For a cubic Néel antiferromagnet that must resist uniform canting, the best interaction strength at fixed hopping is set by the crest of the solid curve in Fig. 1. To its right, stronger repulsion $U$ weakens the exchange between neighbours; to its left, the ordered moment itself is shrinking. The crest is broad but lopsided. If $U/t$ can be controlled only to within ±2, we therefore recommend aiming at 8, slightly to the right of the crest: between 6 and 10 the canting energy stays within about 5% of its maximum. The superexchange estimate has no crest and would recommend the smallest $U/t$ available. The recommendation also depends on which parameter is tuned. At fixed $U/t$ all energies scale with $t$, so going from $U/t=10$ to 5 by doubling the hopping, as compression might in part, raises the canting energy by a factor of about $2\times75/79\approx1.9$, although the solid curve is lower at 5 than at 10.

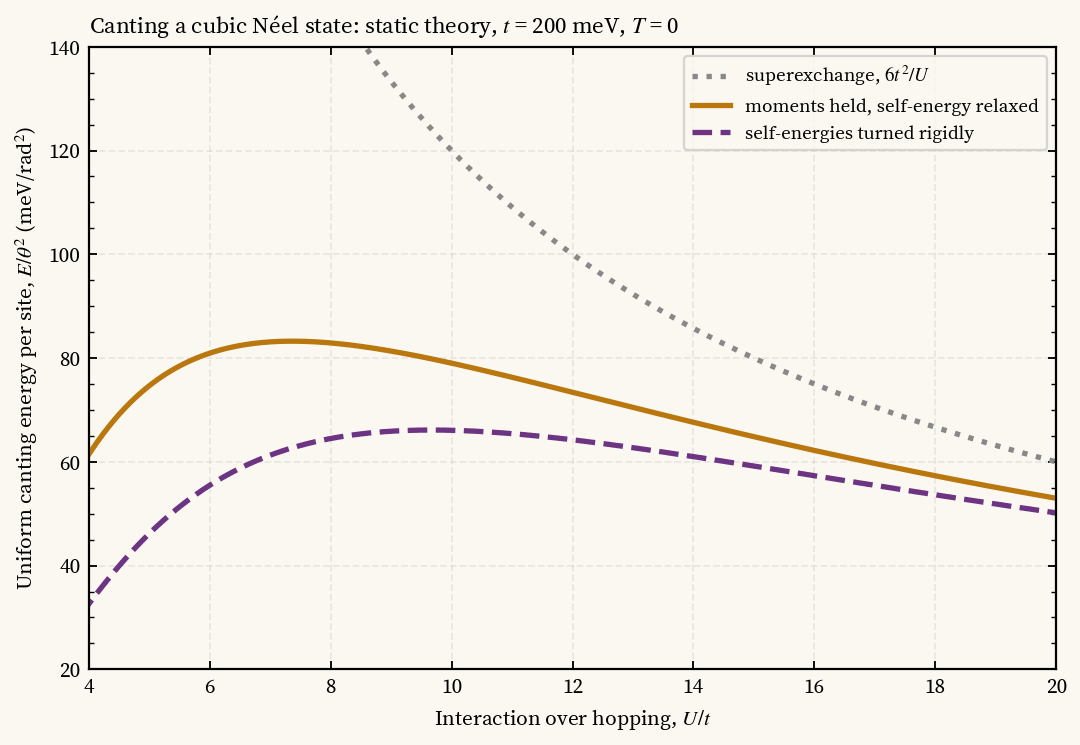

**Figure 1.** Energy per site for canting a Néel state uniformly, divided by the square of the angle $\theta$ through which every moment tilts towards a common transverse direction. Half-filled one-orbital Hubbard model on a simple cubic lattice, static Hartree–Fock theory, hopping $t=200$ meV, zero temperature. Solid: the moments are held at $\theta$ by a constraining field and the self-energy (here the static exchange field on each site) relaxes. Dashed: the self-energies are turned rigidly by $\theta$, as in the magnetic force theorem. Dotted: strong-coupling superexchange limit.

The cheaper rigid-rotation calculation is adequate for choosing $U/t$, but less so for predicting the energy. Its crest lies at a larger $U/t$ than that of the full calculation, yet a material chosen there would give up only about 4% of the attainable canting energy, as the solid curve directly above the dashed crest shows. The vertical gap between the two curves has a direct meaning: in static theory, the dashed value divided by the solid one is the fraction of the intended angle that the moments actually reach when only the self-energies are turned. At the left edge of the plot they cover barely half of it. Where a 10% underestimate of the energy is acceptable, rigid rotation suffices from $U/t\approx14$ upwards; the superexchange formula is still 13% too high at $U/t=20$. Static theory also leaves out the frequency dependence of the self-energy. Including it to second order at $U/t=6$ and a thermal energy of 20 meV gives 72 meV/rad², below the solid curve at that point, so the recommended $U/t$ is a starting value for a correlated calculation.